# Flat photocurrent along a germanium guide, and how it responds to change

A waveguide photodetector has length $L$ = 100 µm and absorbs the fraction $\eta$ = 0.95 of the light that enters it. Its modal absorption is shaped so that every micrometre delivers the same photocurrent. What happens to the peak current per length, and to the total current, when one condition changes? At each stop, commit to a sign and a rough size before reading on.

## Premises and conventions

- Light enters at $z=0$ with power $P_0$ and travels in one mode toward $z=L$. Nothing is reflected back.
- $g(z)$ is the absorption coefficient of the modal **power**, in inverse length. The design may vary it along $z$, and it doesn't depend on the power.
- Each absorbed photon yields one electron of photocurrent, collected at the $z$ where it is absorbed.
- Until a later section adds another loss, absorption in the Ge is the only loss.
- "Current density" means photocurrent per unit length of guide, $i(z)$.

The wavelength is $\lambda$ = 1310 nm and the input power is 10 mW. The photon energy is 0.946 eV, above the room-temperature direct gap of bulk Ge, 0.8 eV (compiled value, Waroquiers 2013). Energy conservation therefore permits direct interband absorption.

With elementary charge $q$, the current per absorbed power is $\mathcal R = q\lambda/(hc)$ = 1.06 A/W. The two governing relations are

$$\frac{dP}{dz}=-g(z)P(z),\qquad i(z)=\mathcal R\,g(z)P(z).$$

## The profile that gives a flat current

**Stop and predict.** Light is used up along the guide. Must $g$ rise or fall with $z$ to keep $i$ constant?

It must rise, because less light has to deliver the same current. The relations give $i=-\mathcal R\,dP/dz$, so constant $i$ means that $P$ falls linearly. The total drop is $\eta P_0$, hence

$$P(z)=P_0\left(1-\frac{\eta z}{L}\right),\qquad i_0=\frac{\mathcal R\,\eta P_0}{L}.$$

Dividing $-dP/dz$ by $P$ gives the required absorption:

$$g(z)=\frac{\eta/L}{1-\eta z/L}.$$

For the given detector, $g$ climbs from 95 cm⁻¹ at the entry to 1900 cm⁻¹ at the exit. The flat current density is 100 mA/mm.

Now take a uniform absorber with the same $L$ and $\eta$. Its power is $P_0e^{-g_uz}$, and $e^{-g_uL}=1-\eta$ fixes

$$g_u=\frac1L\ln\frac1{1-\eta}.$$

Its current density is largest at the entry, where it equals $\mathcal R g_uP_0$. Relative to the flat profile, this peak is larger by the factor

$$\rho=\frac{\mathcal R g_uP_0}{i_0}=\frac1\eta\ln\frac1{1-\eta}=\frac1\eta\int_0^\eta\frac{dt}{1-t}.$$

Here $\rho$ = 3.15. The last form shows that $\rho$ is the mean of $1/(1-t)$ over $0<t<\eta$. That integrand exceeds 1 and grows with $t$, so $\rho>1$ and $\rho$ grows with $\eta$.

## Change 1: demand a larger absorbed fraction

Keep $L$ and $P_0$, but redesign both guides for $\eta'$ = 0.99.

**Stop and predict.** Which responds most strongly: the flat current density, the peak of the uniform absorber, or the exit absorption of the shaped guide?

**Reasoning.** The flat density is proportional to $\eta$, so it rises by the small ratio $\eta'/\eta$. The uniform absorber depends on the logarithm of the leftover light, so its peak rises more. The shaped guide must draw its full current density from the leftover light itself. That leftover shrinks by a factor of 5, so the exit absorption must grow by slightly more than this factor.

**Calculation.** The three ratios of new to old value are

$$\frac{i_0'}{i_0}=\frac{\eta'}{\eta},\qquad
\frac{g_u'}{g_u}=\frac{\ln(1-\eta')}{\ln(1-\eta)},\qquad
\frac{g'(L)}{g(L)}=\frac{\eta'}{\eta}\,\frac{1-\eta}{1-\eta'}.$$

Their values are 1.04, 1.54 and 5.21, in the predicted order. The advantage factor $\rho$ rises from 3.15 to 4.65. The price of this advantage is an exit absorption of 9900 cm⁻¹.

## Change 2: redesign for a longer guide

Return to $\eta$ = 0.95, and let the length become $L'$ = 200 µm, twice the original. The profile is redesigned for the new length.

**Stop and predict.** What happens to the flat current density, and what happens to $\rho$?

**Reasoning.** The absorbed power is unchanged, so the total current is unchanged. It is spread over twice the length, and its density halves. The uniform absorber also needs half its former coefficient, so $\rho$ stays the same.

**Calculation.** Replacing $L$ by $L'$ in $i_0=\mathcal R\eta P_0/L$ gives 50.2 mA/mm. The entry and exit absorptions also halve, to 47.5 cm⁻¹ and 950 cm⁻¹. The formula for $\rho$ contains no length, which confirms the second prediction.

**One step further.** How long must a *uniform* absorber be if its peak is to match the flat density of the original guide?

Its coefficient must equal $\eta/L$, while the product of coefficient and length must remain $\ln[1/(1-\eta)]$. The required length is therefore

$$L_u=\frac{L}{\eta}\ln\frac1{1-\eta}=\rho L,$$

or 315 µm. The factor $\rho$ can be read as a saving in peak density at equal length, or as a saving in length at equal peak density.

## Change 3: the finished guide absorbs too little or too much

Now the original guide is already built. A change of operating condition multiplies its absorption by the same factor $s$ at every $z$, so that $g$ becomes $s\,g$. The input power and wavelength stay fixed.

**Stop and predict.** Let $s$ = 0.9. The total current must fall. Does the *peak* current density fall too?

**Reasoning.** Two effects compete at the exit. Each micrometre absorbs a smaller share of the light that reaches it, but more light reaches it. The second effect accumulates over the whole guide. Its strength is set by the integrated absorption, $\ln[1/(1-\eta)]$ = 3.00, which is greater than 1. The exit current density should therefore rise.

**Calculation.** The integral of the designed profile is

$$\int_0^z g(z')\,dz'=-\ln\left(1-\frac{\eta z}{L}\right).$$

Multiplying this integral by $s$ raises the power law to the exponent $s$:

$$P(z)=P_0\left(1-\frac{\eta z}{L}\right)^{s},\qquad
\frac{i(z)}{i_0}=s\left(1-\frac{\eta z}{L}\right)^{s-1}.$$

Near $s=1$, the relative density at the exit is, to first order,

$$\frac{i(L)}{i_0}\approx1+(s-1)\left[1-\ln\frac1{1-\eta}\right].$$

The bracket equals −2.00. Its negative sign confirms the reasoning: the exit density moves opposite to the absorption. This reversal requires $\eta>1-1/e$, which is 0.632.

For $s$ = 0.9, the first-order estimate of $i(L)/i_0$ is 1.20, and the full formula gives 1.21. The current density starts below its design value, at 0.9 of $i_0$, and rises along the guide. It crosses $i_0$ where

$$1-\frac{\eta z}{L}=s^{1/(1-s)},$$

which is at $z$ = 68.6 µm. The absorbed fraction falls to $1-(1-\eta)^s$ = 0.933. Less total current thus comes with a higher peak.

**Stop and predict.** Now let $s$ = 1.1. Where is the peak, and how high is it?

The exponent $s-1$ is positive, so the density decreases along the guide. The peak sits at the entry, where no light has yet been lost, and equals $s\,i_0$. At the exit the density is 0.815 of $i_0$, and the absorbed fraction rises to 0.963. Of these two equal and opposite errors, the shortage of absorption produces the higher peak.

Both curves are steepest at the exit, where the one for $s$ = 0.9 ends above the flat design value and the one for $s$ = 1.1 ends below it. They show the relative current density $i(z)/i_0$ along the built guide, with $\eta$ = 0.95 and $L$ = 100 µm held fixed.

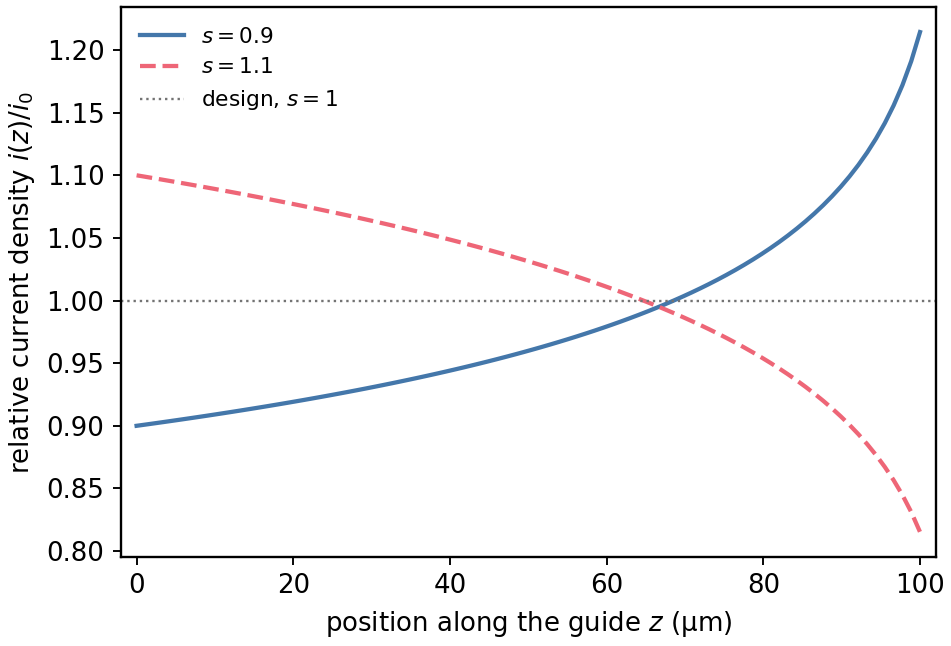

## Change 4: add a loss that gives no current

Restore $s=1$. Add a uniform scattering loss with an assumed power coefficient $a$ = 10 cm⁻¹. Scattered light leaves the guide without producing photocurrent.

**Stop and predict.** Over the full length, $aL$ = 0.100. Does the total current fall by the fraction $aL$, by more, or by less?

**Reasoning.** At the entry, no light has yet been scattered, so the current density there is unchanged. At the exit, the fractional reduction is close to $aL$ when $aL$ is small. The original current was spread evenly, so the average reduction should be about $aL/2$.

**Calculation.** The power now obeys $dP/dz=-(g+a)P$, and therefore

$$P(z)=P_0\left(1-\frac{\eta z}{L}\right)e^{-az},\qquad i(z)=i_0e^{-az}.$$

The designed profile cancels the factor $1-\eta z/L$, leaving the scattering decay. Averaging over the length gives the ratio of new to old total current:

$$\frac{I'}{I}=\frac{1-e^{-aL}}{aL}=1-\frac{aL}{2}+\dots$$

Its value is 0.9516, compared with the estimate $1-aL/2$ = 0.9500. The exit density is 0.905 of $i_0$, while the peak remains $i_0$ at the entry.

## The responses side by side

Each entry is a ratio to the original shaped guide with $\eta$ = 0.95 and $L$ = 100 µm.

| Changed condition | Total current | Peak current density | Place of the peak |
|---|---|---|---|
| Redesign for $\eta'$ = 0.99 | 1.04 | 1.04 | everywhere |
| Redesign for twice the length | 1 | 1/2 | everywhere |
| Built guide, $s$ = 0.9 | 0.982 | 1.21 | exit |
| Built guide, $s$ = 1.1 | 1.01 | 1.1 | entry |
| Built guide, added scattering | 0.952 | 1 | entry |

A redesign keeps the current flat, so its peak follows the total current divided by the length. In a guide already built, a change of absorption or an added loss tilts the distribution, and the peak must be found from $i(z)$ itself.